First-order direct perturbation theory

Direct perturbation theory finds the leading relativistic shift of a bound level by treating 1/c² as the perturbation parameter in the four-component Dirac equation. We rescale the small component so that the equation has a finite limit for c → ∞, solve that limit, and obtain the shift as a single integral over the non-relativistic wave function. We then convert the integral to the Pauli form, check it for hydrogen-like ions and evaluate it for a model of the sodium 3p doublet.

1. Premises and conventions

One electron of mass m moves with the static potential energy V, and there is no magnetic field. The energy E is measured from the rest energy mc². The momentum is p = −iħ∇, the orbital angular momentum is L = r × p, and a prime means d/dr. We abbreviate K = e²/(4πε₀), so that the fine-structure constant is α = K/(ħc).

The wave function consists of two spinors, each a column of two complex functions. The bracket ⟨f|g⟩ is the integral of f†g over all space. The Pauli matrices σ act on the spinors. For vectors a and b that commute with σ they obey

(σ·a)(σ·b) = a·b + iσ·(a × b).   (1)

Three premises fix the range of validity.

Premise 1. The potential is real and central, and it vanishes at infinity. It has the form V = −ZK/r + U(r), where U and its first two derivatives are bounded and 0 < Zα < 1. This describes a point nucleus with a screening cloud.

Premise 2. The state is bound. Its components decay exponentially at large r and grow more slowly than 1/r at the origin.

Premise 3. When c → ∞ at fixed m, ħ and V, the energy and the rescaled wave function of section 2 tend to those of a bound state, and the limit may be taken under the integrals of section 4. The limiting upper spinor is the regular solution: it and its gradient are bounded at the origin.

2. Rescaling the Dirac equation

In the standard representation, the Dirac equation couples the large component ψ_L and the small component ψ_S:

Vψ_L + c σ·p ψ_S = Eψ_L,
c σ·p ψ_L + (V − 2mc²)ψ_S = Eψ_S.   (2)

The coefficients c and c² grow without bound in the limit we want. To remove them, put

ψ_L = φ,   ψ_S = χ/c,   λ = 1/c².

Insert these definitions and divide the second equation by c:

Vφ + σ·p χ = Eφ,
σ·p φ − 2mχ + λ(V − E)χ = 0.   (3)

No term has been dropped, and the speed of light now appears in one place, as the factor λ.

Solving the second equation for the lower spinor gives χ = [1 + (E − V)/(2mc²)]⁻¹ σ·pφ/(2m). The geometric series for the square bracket diverges wherever |E − V| > 2mc², and by premise 1 such a region surrounds the nucleus for every finite c. We therefore keep χ as an unknown and do not use that series.

Collect the two spinors into the column Ψ = (φ, χ). With matrices written row by row, (3) becomes

(D₀ + λD₂)Ψ = E(M₀ + λM₂)Ψ,   (4)

D₀ = [[V, σ·p], [σ·p, −2m]],   D₂ = diag(0, V),
M₀ = diag(1, 0),   M₂ = diag(0, 1).

Subscripts count powers of 1/c. Equation (4) is a generalized eigenvalue problem in which both sides are linear in λ. The matrix on the right is the metric, meaning that it defines the norm: ⟨Ψ|M₀ + λM₂|Ψ⟩ = ⟨φ|φ⟩ + λ⟨χ|χ⟩ is the total probability ⟨ψ_L|ψ_L⟩ + ⟨ψ_S|ψ_S⟩.

3. Zeroth order: the Lévy-Leblond equation

Setting λ = 0 in (4) gives the Lévy-Leblond equation,

(D₀ − E₀M₀)Ψ₀ = 0,   Ψ₀ = (φ₀, χ₀).   (5)

Its lower row contains neither the potential nor the energy, and it yields

χ₀ = σ·p φ₀/(2m).   (6)

Insert (6) into the upper row. The components of p commute with one another, so p × p = 0, and (1) gives (σ·p)² = p². The result is the Schrödinger equation,

[p²/(2m) + V]φ₀ = E₀φ₀.   (7)

Solving the zeroth-order problem thus means solving (7) and differentiating the solution once. At λ = 0 the metric is M₀, so we normalize to ⟨φ₀|φ₀⟩ = 1.

A Schrödinger level is degenerate in spin and in the orientation of its orbital, so we must identify which of its states is the limit of a given Dirac state. In a central potential the Dirac equation conserves total angular momentum and parity for every λ. The limit keeps these labels and has the form

φ₀ = [u(r)/r] Ω,   with ∫u² dr = 1.

Here u is real, radial integrals run from 0 to ∞, and Ω is a normalized spin-angle function with orbital quantum number l, total quantum number j and a definite projection of the total angular momentum. Squaring the total angular momentum L + ħσ/2 shows that σ·L has the eigenvalue ħ[j(j + 1) − l(l + 1) − 3/4]. We write this as

σ·L Ω = −ħ(κ + 1)Ω,

where κ = l for j = l − 1/2 and κ = −(l + 1) for j = l + 1/2. For given l and E₀, the radial Schrödinger equation has one regular solution up to a factor. The labels therefore fix φ₀ up to a phase, and the two values of j share the same u.

4. The first-order energy

Subtract E₀(M₀ + λM₂)Ψ from both sides of (4):

(D₀ − E₀M₀)Ψ + λ(D₂ − E₀M₂)Ψ = (E − E₀)(M₀ + λM₂)Ψ.   (8)

The first operator is that of the Lévy-Leblond equation. The second is the perturbation,

λ(D₂ − E₀M₂) = diag(0, V − E₀)/c².

Its part V comes from the change of the operator, and its part −E₀ comes from the change of the metric.

Now take the scalar product of (8) with Ψ₀. In the first term we move D₀ − E₀M₀ onto Ψ₀ by partial integration, leaving out a small sphere of radius η around the nucleus. The surface term at infinity vanishes by premise 2. On the small sphere the area is 4πη², Ψ₀ is bounded and Ψ grows more slowly than 1/η, so this surface term vanishes as η → 0. What remains of the first term is zero by (5). The other terms give

(E − E₀)[⟨φ₀|φ⟩ + λ⟨χ₀|χ⟩] = λ⟨χ₀|V − E₀|χ⟩.   (9)

This identity holds at finite λ. Divide it by λ and let λ → 0. By premise 3, φ and χ may be replaced by φ₀ and χ₀ in the integrals, and the square bracket tends to 1. Hence (E − E₀)/λ tends to ⟨χ₀|V − E₀|χ₀⟩. We have found that E = E₀ + E₂ plus a remainder that vanishes faster than 1/c², with

E₂ = ⟨χ₀|V − E₀|χ₀⟩/c²,   χ₀ = σ·p φ₀/(2m).   (10)

This is the result of first-order direct perturbation theory. It requires no correction to the wave function.

From here on we write W = V − E₀. The quantity χ₀†χ₀/c² is the probability density of the small component in leading order, and (10) integrates W against this density. Regions with V < E₀ lower the level, and regions with V > E₀ raise it. By (6), the total weight of the density is

⟨χ₀|χ₀⟩/c² = ⟨p²⟩/(4m²c²),   (11)

which is the mean kinetic energy divided by 2mc². A bracket around a single operator denotes its expectation value in φ₀.

Formula (10) contains no derivative of V and no delta function. Near the nucleus χ₀ is bounded, W grows as 1/r and the volume element is 4πr² dr. A sphere of radius η therefore contributes an amount at most of order η², and the point r = 0 contributes nothing.

5. Radial form and doublet splitting

Let n be the radial unit vector. Equation (1) gives (σ·n)² = 1 and (σ·n)(σ·p) = −iħ ∂/∂r + iσ·L/r. Multiplying the second relation by σ·n, we get

σ·p = (σ·n)(−iħ ∂/∂r + iσ·L/r).

Apply this to φ₀ = (u/r)Ω. The derivative gives u′/r − u/r², and the angular term adds (κ + 1)u/r² with the same prefactor −iħ. Thus

χ₀ = −[iħ/(2mr)] (u′ + κu/r)(σ·n)Ω.   (12)

The matrix σ·n is unitary, so the angular integral in (10) equals 1, and

E₂ = [ħ²/(4m²c²)] ∫W (u′ + κu/r)² dr.   (13)

The two members of a doublet differ in this formula through κ alone. To isolate the difference for l ≥ 1, expand the square:

(u′ + κu/r)² = u′² + κ(u²)′/r + κ²u²/r².

Integrate the middle term by parts, using (W/r)′ = V′/r − W/r². The boundary term Wu²/r vanishes at the origin, because u begins with the power l + 1 of r. This leaves

∫W (u′ + κu/r)² dr = ∫W [u′² + κ(κ + 1)u²/r²] dr − κ∫u²(V′/r) dr.

Both members have κ(κ + 1) = l(l + 1), so the first integral on the right cancels in their difference. Their values of κ differ by 2l + 1. The splitting is therefore

Δ = E₂(j = l + 1/2) − E₂(j = l − 1/2) = (l + 1/2)ξ,
ξ = [ħ²/(2m²c²)] ∫u²(V′/r) dr.   (14)

If V′ is positive everywhere, the level with the larger j lies higher.

6. Equality with the Pauli expectation value

Return to three dimensions and define ρ = φ₀†φ₀. By (6), χ₀†χ₀ equals ħ²/(4m²) times |σ·∇φ₀|². The product rule for Pauli matrices contained in (1) splits this square into two parts:

|σ·∇φ₀|² = |∇φ₀|² + i Σ ε_μντ (∂_μ φ₀)† σ_τ (∂_ν φ₀).   (15)

The sum runs over the Cartesian indices μ, ν and τ, and ε_μντ is the antisymmetric symbol.

Take the spin-dependent part first. Multiply it by W and integrate by parts to move ∂_μ off φ₀†. The term with ∂_μ∂_ν φ₀ is symmetric in μ and ν and drops out against ε_μντ. The surface term on the small sphere is at most of order η. The derivative of W remains, and with −iħ∇ = p its contribution to E₂ is the spin-orbit energy

E_SO = [ħ/(4m²c²)] ⟨σ·(∇V × p)⟩.   (16)

In a central potential ∇V × p = (V′/r)L. Hence E_SO = −(κ + 1)ξ/2 for l ≥ 1, which reproduces the splitting (14), and E_SO = 0 for l = 0.

For the spin-free part, differentiate ρ twice:

∇²ρ = 2|∇φ₀|² + 2 Re(φ₀†∇²φ₀).

At this step we use the fact that φ₀ solves (7), in the form ħ²∇²φ₀ = 2mWφ₀. It gives ħ²|∇φ₀|² = (ħ²/2)∇²ρ − 2mWρ. Multiplying by W/(4m²c²) and integrating produces two terms. One is the mass-velocity energy,

E_MV = −⟨W²⟩/(2mc²) = −⟨p⁴⟩/(8m³c²).   (17)

The second form follows from p²φ₀ = −2mWφ₀, with ⟨p⁴⟩ defined as ⟨p²φ₀|p²φ₀⟩.

The other term is ħ²/(8m²c²) times ∫W∇²ρ d³r. Green's second identity, applied outside the small sphere, gives

∫W∇²ρ d³r = ∫ρ∇²V d³r + ∮(ρV′ − W ∂ρ/∂r) dA.

On the sphere, the term with W is at most of order η and vanishes. The term with V′ survives, because V′ grows as ZK/η² while the area shrinks as 4πη². Its limit is 4πZKρ(0). We obtain the Darwin energy

E_D = [ħ²/(8m²c²)] [4πZKρ(0) + ∫ρ∇²U d³r] = [ħ²/(8m²c²)] ⟨∇²V⟩.   (18)

In the last form ∇²V is read as a distribution that includes 4πZKδ³(r). Adding the three pieces, we have

E₂ = E_MV + E_D + E_SO.   (19)

The right side is the expectation value of the relativistic terms of the Pauli Hamiltonian. Its delta function has arisen as a surface term, created by moving two derivatives from the density onto the Coulomb potential.

7. Check for hydrogen-like ions

We now use atomic units: ħ = m = K = 1 and c = 1/α, with lengths in Bohr radii a₀ and energies in hartrees. For V = −Z/r, the 1s state has

u = 2√(Z³) r exp(−Zr),   E₀ = −Z²/2,   κ = −1.

Then u′ − u/r = −Zu. With ⟨1/r⟩ = Z we find ⟨W⟩ = −Z² + Z²/2 = −Z²/2, and (13) gives

E₂ = (α²/4) Z² ⟨W⟩ = −Z⁴α²/8.   (20)

The known Dirac ground-state energy for Zα < 1 is [√(1 − Z²α²) − 1]/α². Its expansion begins with −Z²/2 − Z⁴α²/8, in agreement with (20).

For the Pauli form we also need ⟨1/r²⟩ = 2Z² and ρ(0) = Z³/π. They give ⟨W²⟩ = 2Z⁴ − Z⁴ + Z⁴/4 = 5Z⁴/4, so that E_MV = −5Z⁴α²/8 and E_D = Z⁴α²/2. The spin-orbit term is zero, and the sum is again −Z⁴α²/8.

The equality (19) can fail if φ₀ does not solve (7). To see this, keep V = −Z/r but take a normalized trial function proportional to exp(−ζr), and replace E₀ by its mean energy ζ²/2 − Zζ. Now ⟨W⟩ = −ζ²/2, and (13) gives −ζ⁴α²/8. The Pauli expression, with ⟨p⁴⟩ = 5ζ⁴ and ρ(0) = ζ³/π, gives α²(−5ζ⁴/8 + Zζ³/2). The direct value minus the Pauli value is α²ζ³(ζ − Z)/2. For positive ζ this vanishes at the single point ζ = Z, where the trial function is the eigenfunction.

The ratio ζ/Z is varied in the figure, which shows both expressions in units of Z⁴α², so that the curves hold for every Z. They cross at ζ = Z, where both take the value −1/8 of (20). Near this point the Pauli expression departs from that value twice as fast as the direct one, and for ζ/Z < 4/5 it even has the wrong sign.

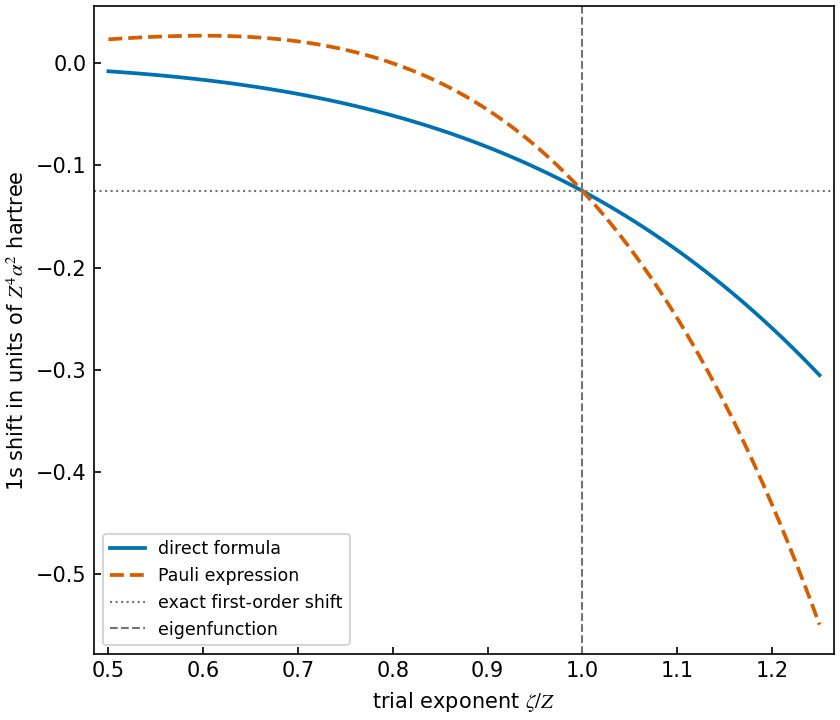

8. Numerical illustration: the sodium 3p doublet in a model potential

We represent the nucleus and the ten core electrons of sodium by the fixed potential

V(r) = −[1 + (Z − 1)exp(−r/d)]/r,   (21)

with Z = 11 and an assumed screening length d = 0.5 a₀. It tends to −Z/r at the nucleus and to −1/r far outside, and it satisfies premise 1. All numbers below belong to this model. The lowest state with l = 1 is the nodeless 2p state, so 3p is the second. Its doublet has κ = 1 for j = 1/2 and κ = −2 for j = 3/2.

To solve (7), expand u = Σ x_a f_a in 16 normalized functions,

f_a = N_a r² exp(−ζ_a r),   N_a² = (2ζ_a)⁵/24,   ζ_a = ζ₀qᵃ,

with a = 0, …, 15 and the assumed basis parameters ζ₀ = 0.25 and q = 1.4. The combination needed in (13) is

g_a = f_a′ + κf_a/r = N_a [(2 + κ)r − ζ_a r²] exp(−ζ_a r).

Every matrix element follows from ∫rᵏ exp(−sr) dr = k!/sᵏ⁺¹. Put s = ζ_a + ζ_b, t = s + 1/d and N = N_a N_b. The overlap, kinetic and potential matrices are

S_ab = ∫f_a f_b dr = 24N/s⁵,
T_ab = (1/2)∫g_a g_b dr = ζ_a ζ_b S_ab/2,
A_ab = ∫f_a V f_b dr = −6N[1/s⁴ + (Z − 1)/t⁴].

The form of T follows from (σ·p)² = p², and its value is the same for both κ. The potential matrix of the lower spinor does depend on κ:

B_ab = ∫g_a V g_b dr = −N[w(s) + (Z − 1)w(t)],
w(z) = (2 + κ)²/z² − 2(2 + κ)s/z³ + 6ζ_a ζ_b/z⁴.

Equation (7) becomes (T + A)x = E₀Sx, with the normalization xᵀSx = 1. Its second eigenvalue is E₀ = −0.1257 hartree, or −3.420 eV. The weight (11) of the small component is α²xᵀTx/2 = 6.16 × 10⁻⁶. Equation (13) becomes

E₂ = (α²/4)xᵀBx − (α²/2)E₀ xᵀTx.   (22)

The first term is −4.913 meV for j = 1/2 and −1.161 meV for j = 3/2. The second term, which comes from the metric, is 0.0211 meV for both. The shifts are

j = 1/2:   E₂ = −4.892 meV,
j = 3/2:   E₂ = −1.140 meV.

As a first check we evaluate the Pauli terms with the same u, taking the form with ⟨W²⟩ in (17). A p state has ρ(0) = 0, so the Darwin energy comes from the screening cloud, for which ∇²U = −(Z − 1)exp(−r/d)/(d²r). We find

E_MV = −2.318 meV,   E_D = −0.07281 meV,   ξ = 2.501 meV.

The spin-orbit energy is −ξ for j = 1/2 and ξ/2 for j = 3/2. The sums (19) are then −4.892 meV and −1.140 meV. Their relative deviations from the direct values are at most 5.9 × 10⁻⁶.

As a second check we solve (3) at the physical value of c in the same basis. Expand φ in the functions (f_a/r)Ω with coefficients x_a, and χ in the functions σ·p[(f_a/r)Ω]/2 with coefficients y_a. Projecting each row of (3) on its own set of functions gives

Ax + Ty = ESx,
Tx − Ty + α²(B/4 − ET/2)y = 0.   (23)

The lowest 16 eigenvalues of this system form the negative-energy branch. The next is 2p, and the one after it is 3p. For 3p, the difference E − E₀ is −4.914 meV for j = 1/2 and −1.142 meV for j = 3/2, a splitting of 3.77 meV. The relative deviations of these three values from the first-order shifts and their difference are at most 0.0057.

First-order direct perturbation theory thus lowers both 3p levels of the model and places j = 3/2 above j = 1/2 by Δ = 3.75 meV.